# Roothaan iteration: convergence or a two-state oscillation

I want to know where the plain Roothaan iteration can go when no mixing is applied. My plan is to read it as alternating minimisation of a function of two density matrices, extract a decrease per step from the orbital gap, and turn that decrease into convergence of every second iterate.

## Premises and conventions

I work in atomic units with a finite real orthonormal basis of $M$ spatial functions and a closed shell of $N<M$ electron pairs. The admissible density matrices are the rank-$N$ projectors

$$\mathcal P=\{D\in\mathbb R^{M\times M}:\ D=D^T=D^2,\ \mathrm{Tr}\,D=N\},$$

a compact set. The norm is $\|A\|^2=\mathrm{Tr}\,A^TA$. With the core matrix $h=h^T$ and the repulsion integrals $(ij|kl)$ in charge-density order,

$$G(D)_{ij}=\sum_{kl}\big[2(ij|kl)-(ik|jl)\big]D_{kl},\qquad F(D)=h+G(D).$$

The permutation symmetry of the real integrals gives $\mathrm{Tr}\,G(D)D'=\mathrm{Tr}\,G(D')D$. I define

$$E(D,D')=\mathrm{Tr}\,hD+\mathrm{Tr}\,hD'+\mathrm{Tr}\,G(D)D'.$$

This is symmetric in its arguments, and in the closed-shell convention $E(D,D)$ is the Hartree-Fock energy.

From $D_n$, the iteration builds $F(D_n)$ and takes $D_{n+1}$ as the projector on its $N$ lowest eigenvectors. My one assumption about the run is a uniform gap: there is a $g>0$ such that, for all $n\ge0$, the eigenvalues of $F(D_n)$ in ascending order satisfy $\varepsilon_{N+1}-\varepsilon_N\ge g$.

## Step 1: what the gap buys

Let $F$ be symmetric with gap at least $g$, and let $P$ project on its $N$ lowest eigenvectors $v_i$. For $D\in\mathcal P$ put $d_p=v_p^TDv_p$. These numbers lie in $[0,1]$ and sum to $N$, so

$$m=\sum_{p>N}d_p=\sum_{p\le N}(1-d_p).$$

Therefore

$$\mathrm{Tr}\,FD-\mathrm{Tr}\,FP=\sum_{p>N}\varepsilon_pd_p-\sum_{p\le N}\varepsilon_p(1-d_p)\ \ge\ (\varepsilon_{N+1}-\varepsilon_N)\,m\ \ge\ g\,m.$$

Since $\|D-P\|^2=2N-2\,\mathrm{Tr}\,DP=2m$, I get

$$\mathrm{Tr}\,FD\ \ge\ \mathrm{Tr}\,FP+\frac g2\|D-P\|^2.\tag{1}$$

So $P$ is the unique minimiser of $\mathrm{Tr}\,FD$ over $\mathcal P$.

## Step 2: alternating minimisation and its decrease

For fixed $D_n$,

$$E(D_n,D)=\mathrm{Tr}\,hD_n+\mathrm{Tr}\,F(D_n)D.$$

The first term does not depend on $D$, so $D_{n+1}$ minimises $E(D_n,\cdot)$. The next step holds $D_{n+1}$ fixed and replaces $D_n$ by $D_{n+2}$. This is alternating minimisation.

Write $e_n=E(D_n,D_{n+1})$ and $\delta_n=\|D_{n+1}-D_{n-1}\|$. Putting $F=F(D_n)$, $P=D_{n+1}$ and $D=D_{n-1}$ in (1), and using the symmetry of $E$,

$$e_n+\frac g2\,\delta_n^2\le e_{n-1},\qquad n\ge1.\tag{2}$$

The continuous function $E$ is bounded below on the compact set $\mathcal P\times\mathcal P$. Hence $e_n$ decreases to a limit $e_\infty$, and summing (2) gives

$$\sum_{n\ge1}\delta_n^2\le\frac2g\,(e_0-e_\infty).$$

So $\delta_n\to0$. This does not yet make the even iterates converge: steps of length $1/n$ are square-summable, yet their lengths have an infinite sum. I need $\sum\delta_n<\infty$.

## Step 3: the gradient is controlled by the step

Differentiating $D^2=D$ along a curve gives $\dot D=\dot DD+D\dot D$, so tangent vectors at $D$ are the symmetric matrices with blocks between the range of $D$ and its complement. The orthogonal projection on them is

$$\Pi_D(A)=DA(1-D)+(1-D)AD,\qquad \|\Pi_D(A)\|\le\|A\|.$$

The gradient of $E$ at $(D,D')$ has the components $\Pi_DF(D')$ and $\Pi_{D'}F(D)$. At $(D_n,D_{n+1})$ with $n\ge1$:

- The second component vanishes, because $D_{n+1}$ commutes with $F(D_n)$.
- In the first I may subtract $\Pi_{D_n}F(D_{n-1})=0$, because $D_n$ commutes with $F(D_{n-1})$.

With $\Gamma$ the operator norm of the linear map $G$,

$$\|\mathrm{grad}\,E(D_n,D_{n+1})\|=\|\Pi_{D_n}G(D_{n+1}-D_{n-1})\|\le\Gamma\,\delta_n.\tag{3}$$

## Step 4: the steps are summable

$\mathcal P\times\mathcal P$ is a compact real-analytic manifold and $E$ is a polynomial on it, so the Łojasiewicz gradient inequality applies. Near each point $\bar x$ there are $\kappa>0$ and $0<\alpha\le1/2$ with

$$|E(x)-E(\bar x)|^{1-\alpha}\le\kappa\,\|\mathrm{grad}\,E(x)\|.$$

The limit points of the pairs $(D_n,D_{n+1})$ form a compact set on which $E=e_\infty$. I cover it with finitely many such neighbourhoods, shrunk so that $|E-e_\infty|\le1$, and take the largest $\kappa$ and the smallest $\alpha$. The pairs eventually stay inside this cover, since otherwise compactness would give a limit point outside it.

Put $r_n=e_n-e_\infty\ge0$. By (3), for large $n$,

$$r_n^{1-\alpha}\le\kappa\Gamma\,\delta_n.$$

If some $r_n=0$, then (2) makes all later $\delta$ vanish and nothing remains to prove. Otherwise $\Gamma$ and $\delta_n$ are positive, and concavity of $t^\alpha$ together with (2) gives

$$r_n^\alpha-r_{n+1}^\alpha\ \ge\ \alpha\,r_n^{\alpha-1}(r_n-r_{n+1})\ \ge\ \frac{\alpha g}{2\kappa\Gamma}\,\frac{\delta_{n+1}^2}{\delta_n}.$$

With $C=2\kappa\Gamma/(\alpha g)$ and the inequality of arithmetic and geometric means,

$$\delta_{n+1}\le\frac12\delta_n+\frac C2\big(r_n^\alpha-r_{n+1}^\alpha\big).$$

I sum from a sufficiently large $m$ and move half of the sum to the left:

$$\sum_{n>m}\delta_n\le\delta_m+C\,r_m^\alpha<\infty.$$

The even iterates and the odd iterates are therefore Cauchy sequences:

$$D_{2k}\to A,\qquad D_{2k+1}\to B.$$

## Step 5: identifying the limits

Eigenvalues depend continuously on the matrix, so $F(A)$ and $F(B)$ also have gaps of at least $g$. For each $D\in\mathcal P$, $\mathrm{Tr}\,F(D_{2k})D_{2k+1}\le\mathrm{Tr}\,F(D_{2k})D$. In the limit, $B$ minimises $\mathrm{Tr}\,F(A)D$, and by (1) it is the projector on the $N$ lowest eigenvectors of $F(A)$. The same argument on the odd iterates gives $A$ from $F(B)$.

**Result.** Under the uniform-gap premise, one of two things happens:

- $A=B$: the iteration converges to a Hartree-Fock solution whose occupied orbitals are the lowest ones of its own Fock matrix.
- $A\ne B$: the iteration approaches a two-cycle, in which each density matrix generates the other.

## Step 6: two tests that decide between them

**Oscillation test.** If $A=B$, then $e_\infty=E(A,A)\ge\min_DE(D,D)$. Since $e_n$ does not increase, a single index with

$$e_n<\min_{D\in\mathcal P}E(D,D)\tag{4}$$

forces a two-cycle.

**Convergence test.** I apply (1) to $F(D_n)$ with trial matrix $D_n$, and to $F(D_{n-1})$ with trial matrix $D_{n+1}$. Adding the two inequalities gives

$$g\,\|D_{n+1}-D_n\|^2\le\mathrm{Tr}\,\big[G(D_n-D_{n-1})(D_n-D_{n+1})\big].$$

Let $\Gamma_0$ be the norm of $G$ on symmetric matrices of zero trace. Then Cauchy-Schwarz yields

$$\|D_{n+1}-D_n\|\le\frac{\Gamma_0}{g}\,\|D_n-D_{n-1}\|.\tag{5}$$

If $\Gamma_0<g$, successive differences tend to zero and $A=B$.

## Numerical illustration: a two-electron ion of charge $Z$

**Scaling.** With $\mathbf r=\boldsymbol\rho/Z$ and energies in units of $Z^2$ hartree, the one-electron operator is $-\frac12\nabla^2-1/\rho$ and the repulsion carries a factor $1/Z$. The Fock matrix becomes $F=h+G/Z$, and $G/Z$ takes the place of $G$ in all the results above. Here $N=1$.

**Basis.** I use two functions $s_u=\sqrt{u^3/\pi}\,e^{-u\rho}$: a compact one with $u=1$ and a diffuse one with $u=b$, where $b=$ 0.04 is an assumed model parameter. Their overlap is $S=8b^{3/2}/(1+b)^3$. The orthonormal pair is $\chi_1=s_1$ and $\chi_2=(s_b-Ss_1)/\sqrt{1-S^2}$. As $s_1$ is an eigenfunction of the one-electron operator,

$$h_{11}=-\frac12,\qquad h_{12}=0,\qquad h_{22}=\frac{b^2/2-b+S^2/2}{1-S^2}.$$

**Repulsion.** The charge density $e^{-q\rho}$ has the potential $\frac{8\pi}{q^3\rho}\big[1-e^{-q\rho}(1+q\rho/2)\big]$. Integrating it against $e^{-p\rho}$ gives

$$\iint\frac{e^{-p\rho_1}e^{-q\rho_2}}{\rho_{12}}\,d^3\rho_1\,d^3\rho_2=\frac{32\pi^2(p^2+3pq+q^2)}{p^2q^2(p+q)^3}.$$

Each product $s_us_v=(uv)^{3/2}e^{-(u+v)\rho}/\pi$ has this exponential form. Expanding $\chi_2$ then gives the matrix $V_{\mu\nu}$ of repulsions between the densities $\chi_1\chi_1,\ \chi_1\chi_2,\ \chi_2\chi_2$, numbered 1, 2, 3. The definition of $G$ becomes

$$\begin{aligned}
G_{11}&=V_{11}D_{11}+2V_{12}D_{12}+(2V_{13}-V_{22})D_{22},\\
G_{12}&=V_{12}D_{11}+(3V_{22}-V_{13})D_{12}+V_{23}D_{22},\\
G_{22}&=(2V_{13}-V_{22})D_{11}+2V_{23}D_{12}+V_{33}D_{22}.
\end{aligned}$$

**The gap at $Z=1$.** The gap is $\sqrt{(F_{11}-F_{22})^2+4F_{12}^2}$. An admissible $D$ belongs to an orbital $\cos\theta\,\chi_1+\sin\theta\,\chi_2$. With $t=\tan\theta$, $F_{12}$ vanishes where

$$V_{12}+(3V_{22}-V_{13})t+V_{23}t^2=0.$$

At the two roots $F_{11}-F_{22}$ equals −0.409 and 0.0485. At $\theta=\pi/2$, $F_{12}=V_{23}$ is nonzero. So the gap vanishes nowhere on the compact set $\mathcal P$, it has a positive minimum, and the uniform-gap premise holds for every start.

**The iteration at $Z=1$.** I start from $D_0=$ the projector on $\chi_1$. With one occupied and one empty level, each sum in Step 1 has a single term, so (2) becomes an equality when $g$ is replaced by the gap $g_n$ of $F(D_n)$:

| $n$ | $g_n$ | $\delta_n$ | $e_{n-1}-e_n$ | $\Vert D_{n+1}-D_n\Vert$ |
|---|---|---|---|---|
| 1 | 0.403 | 0.0188 | 7.11 × 10⁻⁵ | 1.40 |
| 2 | 0.0875 | 0.00873 | 3.34 × 10⁻⁶ | 1.40 |
| 3 | 0.403 | 8.99 × 10⁻⁴ | 1.63 × 10⁻⁷ | 1.40 |

The second-neighbour distance $\delta_n$ shrinks, while neighbouring iterates stay more than 1 apart. The weight $D_{11}$ of the compact function is 0.0200 in $D_3$ and 1.00 in $D_4$.

**Proof of the two-cycle.** The Hartree-Fock energy $E(\theta)=E(D,D)$ has the derivative

$$E'(\theta)=2\big[(F_{22}-F_{11})\sin2\theta+2F_{12}\cos2\theta\big].$$

This is a trigonometric polynomial of degree two in $2\theta$, so it has at most four zeros per period $\pi$. Its signs at $\theta=-1,\,-3/10,\,0,\,1$ are $-,+,-,+$, and at $\pi-1$ it is negative again by periodicity. These four sign changes account for all the zeros, and the two minima lie in $(-1,-3/10)$ and $(0,1)$. Their energies are −0.386 and −0.417 hartree, so the lower one is the minimum over $\mathcal P$. The first Roothaan step already gives $e_0=$ −0.461 hartree, which is below both. Test (4) is met: for $Z=1$ this run approaches a two-cycle.

Can any admissible density matrix have a Hartree-Fock energy as low as $e_0$? The plot shows $E(\theta)$ over one full period for $Z=1$ and $b=$ 0.04, with $e_0$ from the start on $\chi_1$ as a horizontal line. The curve has two minima of unequal depth, and even the lower one stays above the line.

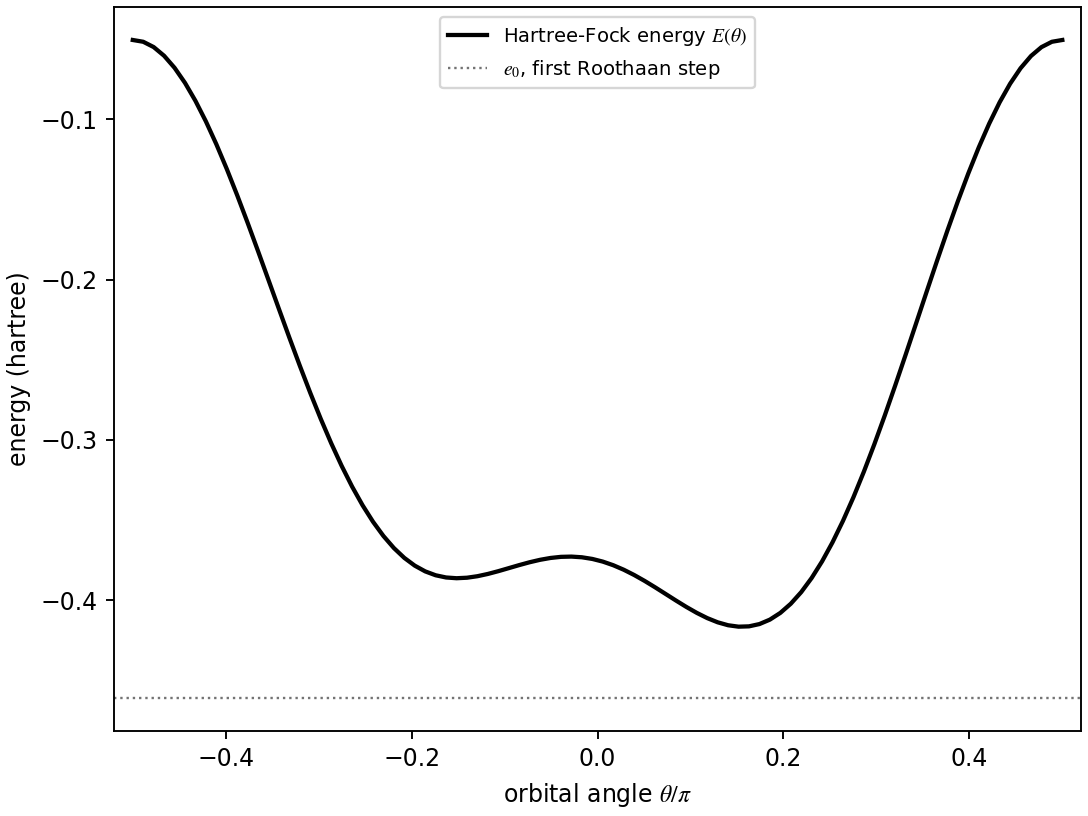

**The same basis at $Z=3$ (Li$^+$).** Let

$$a_1=V_{11}-2V_{13}+V_{22},\quad a_2=2V_{13}-V_{22}-V_{33},\quad a_3=V_{12}-V_{23}.$$

Then $F_{11}-F_{22}=h_{11}-h_{22}+(a_1D_{11}+a_2D_{22}+2a_3D_{12})/Z$. Here $a_1>a_2$, $D_{11}+D_{22}=1$ with both terms non-negative, and $|2D_{12}|\le1$. So the gap is at least

$$g=h_{22}-h_{11}-\frac{a_1+|a_3|}{Z}=\ $$ 0.276

for all $D\in\mathcal P$. The zero-trace symmetric matrices are spanned by the Pauli matrices $\sigma_x$ and $\sigma_z$, each of squared norm 2, and Cauchy-Schwarz gives

$$\Gamma_0\le\frac1Z\sqrt{\frac{\|G(\sigma_x)\|^2+\|G(\sigma_z)\|^2}{2}}=\ $$ 0.130

The ratio of these bounds is 0.472, which is below 1. By (5), the iteration for $Z=3$ converges to a Hartree-Fock solution of the model from every start in $\mathcal P$. The same two scaled functions thus realise both branches of the result: a two-cycle at $Z=1$ and convergence at $Z=3$.